\section*{Comments on thermally activated friction: from the force ramp to thermolubric MoS$_2$}

\textbf{Conventions.} A tip at position $x$ moves along a line on which the surface energy is
\begin{equation}
V(x)=-\tfrac12 U_0\cos(2\pi x/a),
\label{V}
\end{equation}
so that the period is $a$ and the barrier between neighbouring wells without load is $U_0$. A spring of stiffness $k$ joins the tip to a support at $X=vt$, with $v>0$. The lateral force $F=k(X-x)$ is positive when the spring pulls the tip forward. Temperature is $T$, logarithms are natural, and jumps follow the activated rate $f_0\,e^{-\Delta E/k_BT}$ with a constant attempt rate $f_0$.

\subsection*{Comment 1. Where the power 3/2 and the factor $\beta$ come from}

\textbf{Problem 1.} Hold the force $F$ constant while the tip crosses the barrier. Find the barrier for $0\le F\le F^*$, where $F^*$ is the force at which the well disappears, and expand it near $F^*$.

\textbf{Solution.} The energy at constant force is $V(x)-Fx$. With $z=2\pi x/a$ its stationary points obey
\begin{equation}
\sin z=F/F^*,\qquad F^*=\pi U_0/a .
\label{Fstar}
\end{equation}
Set $F/F^*=\cos\theta$ with $0\le\theta\le\pi/2$. The minimum then lies at $z=\pi/2-\theta$ and the maximum at $z=\pi/2+\theta$. The barrier is the integral of the slope between them:
\begin{equation}
\Delta E=\frac{U_0}{2}\int_{\pi/2-\theta}^{\pi/2+\theta}(\sin z-\cos\theta)\,dz
=U_0(\sin\theta-\theta\cos\theta).
\label{full}
\end{equation}
For small $\theta$ the bracket tends to $\theta^3/3$, while $1-F/F^*=1-\cos\theta$ tends to $\theta^2/2$. Eliminating $\theta$ gives
\begin{equation}
\Delta E=\frac{2\sqrt2}{3}\,U_0\left(1-\frac{F}{F^*}\right)^{3/2}.
\label{threehalf}
\end{equation}
The cube belongs to the energy and the square to the force, hence the power $3/2$. Inserting $U_0=aF^*/\pi$ brings the barrier into the form
\begin{equation}
\Delta E=\frac{(F^*-F)^{3/2}}{\beta},\qquad
\beta=\frac{3\pi\sqrt{F^*}}{2\sqrt2\,a}.
\label{beta}
\end{equation}
Note that $\beta$ contains $\sqrt{F^*}$: a change of corrugation changes both constants of the law. Extended down to $F=0$, equation \eqref{threehalf} gives $2\sqrt2/3$ times $U_0$, or 0.943 $U_0$, where equation \eqref{full} gives $U_0$.

\subsection*{Comment 2. Which force the formula predicts}

\textbf{Problem 2.} Between jumps let the force rise at the rate $dF/dt=kv$. Ignore jumps backward. Find the most probable force of the forward jump.

\textbf{Solution.} Let $p$ be the probability that the tip has not yet jumped. The master equation $dp/dt=-f_0e^{-\Delta E/k_BT}p$ becomes, with force in place of time,
\begin{equation}
\frac{dp}{dF}=-\rho(F)\,p,\qquad
\rho(F)=\frac{f_0}{kv}\exp\!\left[-\frac{(F^*-F)^{3/2}}{\beta k_BT}\right].
\label{master}
\end{equation}
The density of jump forces is $-dp/dF=\rho p$. Its logarithmic derivative is $\rho'/\rho-\rho$, so the maximum obeys $\rho'/\rho=\rho$:
\begin{equation}
\frac{3\sqrt{F^*-F}}{2\beta k_BT}
=\frac{f_0}{kv}\exp\!\left[-\frac{(F^*-F)^{3/2}}{\beta k_BT}\right].
\label{mode}
\end{equation}
The left side falls with $F$ and the right side rises, so there is at most one solution, and it is a maximum. The force at which the ramp began has dropped out, since it multiplies $p$ by a constant. Taking the logarithm of \eqref{mode} and splitting off $\sqrt{F^*}$ gives
\begin{equation}
\frac{(F^*-F)^{3/2}}{\beta k_BT}=\ln\frac{v_0}{v}-\frac12\ln\!\left(1-\frac{F}{F^*}\right),
\qquad
v_0=\frac{2f_0\beta k_BT}{3k\sqrt{F^*}} .
\label{law}
\end{equation}
The factor $2/3$ in $v_0$ is the inverse of the exponent in the barrier. The second logarithm comes from the slope of the barrier at the jump. The $F$ in \eqref{law} is the force at the jump, not the force averaged over a scan line; Comment 5 connects the two.

\subsection*{Comment 3. What the second logarithm does to the scaling}

\textbf{Problem 3.} Solve \eqref{law} for $F$ in closed form. Find a speed scale that makes $(F^*-F)/T^{2/3}$ a function of one reduced speed for all temperatures.

\textbf{Solution.} Define the barrier at the jump in thermal units and its value in the extended law at zero force:
\begin{equation}
u=\frac{(F^*-F)^{3/2}}{\beta k_BT},\qquad
A=\frac{(F^*)^{3/2}}{\beta k_BT}.
\label{uA}
\end{equation}
Then $1-F/F^*=(u/A)^{2/3}$, and \eqref{law} reads
\begin{equation}
u+\frac13\ln u=\ln\frac{v_1}{v},\qquad
v_1=v_0A^{1/3}=\frac{2f_0}{3k}(\beta k_BT)^{2/3}.
\label{v1}
\end{equation}
Multiplying by 3 and exponentiating gives $3u\,e^{3u}=3(v_1/v)^3$. The Lambert function $W$, defined by $We^{W}=z$, therefore solves it:
\begin{equation}
F=F^*-(\beta k_BT\,u)^{2/3},\qquad
u=\tfrac13W\!\left[3(v_1/v)^3\right].
\label{closed}
\end{equation}
So $(F^*-F)/T^{2/3}$ depends on $v/v_1$ alone when $\beta$ is fixed. The scale that collapses the curves is $v_1\propto T^{2/3}$, whereas $v_0\propto T$.

Dropping the second logarithm in \eqref{law} gives the shorter law
\begin{equation}
F^*-F\simeq\left[\beta k_BT\ln(v_0/v)\right]^{2/3},\qquad v<v_0 .
\label{short}
\end{equation}
For $0<F<F^*$ the dropped term $-\frac12\ln(1-F/F^*)$ is positive, so \eqref{short} places the jump at too high a force. The temperature also enters through $v_0$, and a plot against $T^{2/3}$ at fixed $v$ is therefore not a straight line.

\subsection*{Comment 4. What happens at $v_0$}

\textbf{Problem 4.} Does the force reach $F^*$ when $v=v_0$? How does it approach $F^*$ at higher speed?

\textbf{Solution.} At $v=v_0$ the first logarithm vanishes, but $F=F^*$ does not solve \eqref{law}, since the second logarithm diverges there. Instead $v_1/v_0=A^{1/3}$, and \eqref{closed} gives
\begin{equation}
1-\frac{F}{F^*}=\left[\frac{W(3A)}{3A}\right]^{2/3}\quad\text{at } v=v_0 ,
\label{atv0}
\end{equation}
which is positive for finite $A$. For other speeds, the left side of \eqref{law} is positive, so $\ln(v_0/v)>\frac12\ln(1-F/F^*)$, or
\begin{equation}
1-\frac{F}{F^*}<\left(\frac{v_0}{v}\right)^2 .
\label{bound}
\end{equation}
For $v\gg v_1$ the Lambert function may be replaced by its argument, and the two sides of \eqref{bound} approach each other. The force thus bends over around $v_0$ and closes the remaining gap as $1/v^2$; there is no corner at $v_0$.

This describes the rate law with constant $f_0$. The activated form of the rate presupposes $\Delta E\gg k_BT$, that is $u\gg1$. The plateau has $u\to0$, so there the formula serves as a continuation of the rate law beyond its premise.

\subsection*{Comment 5. Jump force, mean friction and the way back}

\textbf{Problem 5.} (a) Find the mean lateral force if each jump advances the tip by $a$ and occurs at the same force $F$. (b) Keep the spring energy during the jump and find the ratio of backward to forward rates. (c) At which speed does \eqref{law} predict zero mean friction?

\textbf{Solution.} (a) Treat the tip as resting at the well positions $na$. The force then climbs linearly from $F-ka$ to $F$ in each period, and its mean is
\begin{equation}
\bar F=F-\tfrac12ka .
\label{mean}
\end{equation}

(b) Keep the wells at $na$ and the saddles at $(n+\frac12)a$, which is first order in the spring energy. Let $\delta=X-(n+\frac12)a$. The spring adds $\frac12k(\delta\pm\frac12a)^2$ to wells $n$ and $n+1$ (upper and lower sign) and $\frac12k\delta^2$ to the saddle. The barriers forward and backward are
\begin{equation}
\Delta E_\pm=E_m\mp\tfrac12ka\delta,\qquad E_m=U_0-\tfrac18ka^2 .
\label{pair}
\end{equation}
The term $-\frac18ka^2$ is the change in spring energy from well to saddle when the support is at $\delta=0$. In well $n$ the force is $F=k\delta+\frac12ka$, so the rates have the ratio
\begin{equation}
\frac{w_-}{w_+}=e^{-ka\delta/k_BT}
=\exp\!\left[-\frac{a(F-\frac12ka)}{k_BT}\right].
\label{ratio}
\end{equation}
By \eqref{mean} the exponent is $-a\bar F/k_BT$. Ignoring the way back thus requires that the mean friction times one period be large compared with $k_BT$.

(c) Setting $F=\frac12ka$ in \eqref{law} and writing $g=1-ka/(2F^*)$, which must be positive, gives
\begin{equation}
v_z=\frac{v_0}{\sqrt g}\,e^{-Ag^{3/2}} .
\label{vz}
\end{equation}
Since $u$ falls with speed, $F$ rises with speed, and below $v_z$ the one-way formula yields a negative mean friction. A passive surface cannot deliver work to a steadily moving support at uniform temperature, so this branch has to be discarded. Equation \eqref{ratio} shows what was missing: at $F=\frac12ka$ both directions are equally frequent.

\subsection*{Comment 6. The linear law that replaces it}

\textbf{Problem 6.} Include both directions and find the mean friction at slow scan for $ka^2\gg k_BT$.

\textbf{Solution.} At the midpoint $\delta=0$, the wells next to the central pair lie higher by $ka^2$. Under the stated condition the pairs are therefore passed one after another. Define
\begin{equation}
y=\frac{ka\delta}{k_BT},\qquad r_0=f_0e^{-E_m/k_BT},\qquad
s=\frac{kav}{k_BT\,r_0},
\label{defs}
\end{equation}
so that $w_\pm=r_0e^{\pm y/2}$ and $dy/dt=sr_0$. Let $q$ be the occupation of the new well. Its master equation is
\begin{equation}
\frac{dq}{dt}=w_+(1-q)-w_-q=2r_0\cosh(y/2)\,(q_e-q),\qquad q_e=\frac1{1+e^{-y}} .
\label{two}
\end{equation}
Here $q_e$ is the equilibrium occupation. If $q$ followed $q_e$, the mean force would be odd about $\delta=0$ and would average to zero. Friction comes from the lag $L=q_e-q$. A lag $L$ leaves the tip behind by $aL$ and adds the force $kaL$. Averaging over one period, and letting each pair contribute its full passage, gives
\begin{equation}
\bar F=k\int L\,d\delta=\frac{k_BT}{a}\int_{-\infty}^{\infty}L\,dy .
\label{lagF}
\end{equation}
From \eqref{two} the lag obeys
\begin{equation}
\frac{dL}{dy}=\frac{1}{4\cosh^2(y/2)}-\frac2s\cosh(y/2)\,L .
\label{lageq}
\end{equation}
With the integrating factor $\exp[(4/s)\sinh(y/2)]$ and the exponent difference $\tau$ as the new variable, the solution that starts from equilibrium is
\begin{equation}
L(y)=\frac s8\int_0^\infty
\frac{e^{-\tau}\,d\tau}{\left[1+\left(\sinh\frac y2-\frac{s\tau}{4}\right)^2\right]^{3/2}} .
\label{lagfull}
\end{equation}
For $s\ll1$ the term in $s\tau$ drops out and $L=s/[8\cosh^3(y/2)]$. The integral of $1/\cosh^3(y/2)$ over all $y$ is $\pi$, hence
\begin{equation}
\bar F=\frac{\pi s}{8}\,\frac{k_BT}{a}=\frac{\pi kv}{8r_0}
=\frac{\pi kv}{8f_0}\,e^{E_m/k_BT}.
\label{linear}
\end{equation}
The logarithm has gone: friction is proportional to speed and falls as the temperature rises. This is the thermolubric regime.

The number of backward jumps per period follows from the same rates. To leading order it is
\begin{equation}
N_-=\int w_-q_e\,dt=\frac1s\int_{-\infty}^{\infty}\frac{dy}{2\cosh(y/2)}=\frac{\pi}{s}.
\label{count}
\end{equation}
The tip crosses the barrier forward $N_-+1$ times and backward $N_-$ times, and the small lag behind equilibrium is all that resists the support.

\subsection*{Comment 7. A tip on MoS$_2$}

\textbf{Problem 7.} A tip scans 2H-MoS$_2$ at 300 K along an in-plane lattice vector. The period is the lattice constant $a=$ 3.16 \AA{} (compiled value, listed by arXiv:1605.07067). The contact is a model with the single cosine \eqref{V} and the assumed values $U_0=$ 0.30 eV, $k=$ 0.5 N/m and $f_0=$ 10⁷ s$^{-1}$. Find the mean friction at 10000 nm/s and at 1 nm/s.

\textbf{Solution.} \emph{Scales.} Equations \eqref{Fstar}, \eqref{uA} and \eqref{law} give $F^*=$ 0.478 nN, $A=$ 10.9 and $v_0=$ 5.82 × 10⁵ nm/s. The spring energy $ka^2=$ 312 meV is 12.1 times $k_BT$, so the wells are passed in pairs.

\emph{Fast scan.} Equation \eqref{closed} gives $u=$ 4.37 and a jump force of 0.219 nN. The shorter law \eqref{short} would give 0.231 nN, which is higher, as Comment 3 requires. With each jump placed at the most probable force, \eqref{mean} gives
\[
\bar F=\text{0.140 nN}.
\]
The ratio \eqref{ratio} is 2.4 × 10⁻⁵, so the one-way premise holds here.

\emph{At $v_0$.} Equation \eqref{atv0} leaves $1-F/F^*=$ 0.182, and the barrier at the jump is 0.851 $k_BT$. The force has not saturated, and the barrier is already below the thermal energy.

Dropping the second logarithm in \eqref{law} moves the approach to $F^*$, as the plot of scan speed against the most probable jump force shows for this contact at 300 K, with $U_0=$ 0.30 eV, $k=$ 0.5 N/m and $f_0=$ 10⁷ s$^{-1}$. At a given speed below $v_0$ the shorter law \eqref{short} lies at the higher force, and it runs into $F^*$ at $v_0$. The curve of \eqref{law} crosses $v_0$ at $F/F^*=$ 0.818 and continues to higher speeds as the force approaches $F^*$.

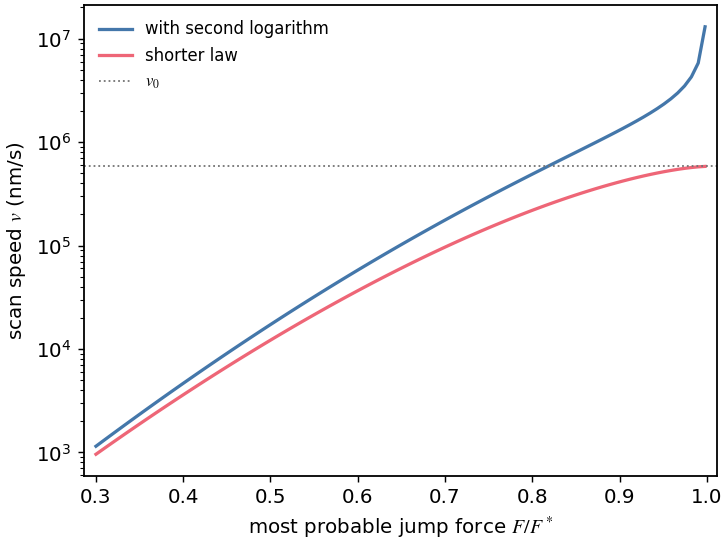

\emph{Slow scan.} The one-way formula \eqref{closed} now gives a jump force of −0.0640 nN. It is negative, and the mean friction would be lower still. The speed \eqref{vz} at which the one-way mean vanishes is $v_z=$ 152 nm/s, well above the scan speed. Both directions must be kept.

The midpoint barrier \eqref{pair} is $E_m=$ 261 meV; letting the minimum relax in the full energy $V+\frac12k(X-x)^2$ gives 263 meV. With $E_m$ the midpoint rate is $r_0=$ 412 s$^{-1}$ and the reduced speed is $s=$ 0.0926. Equation \eqref{linear} then yields
\[
\bar F=\frac{\pi kv}{8r_0}=\text{0.477 pN}.
\]
Integrating the full lag \eqref{lagfull} in \eqref{lagF} gives 0.477 pN, so the slow limit applies. By \eqref{count} the tip jumps back 34 times for each period it advances.

Between the two speeds the mean friction of the model drops by a factor of 290. The force ramp governs the fast scan, and the lag behind thermal equilibrium governs the slow one.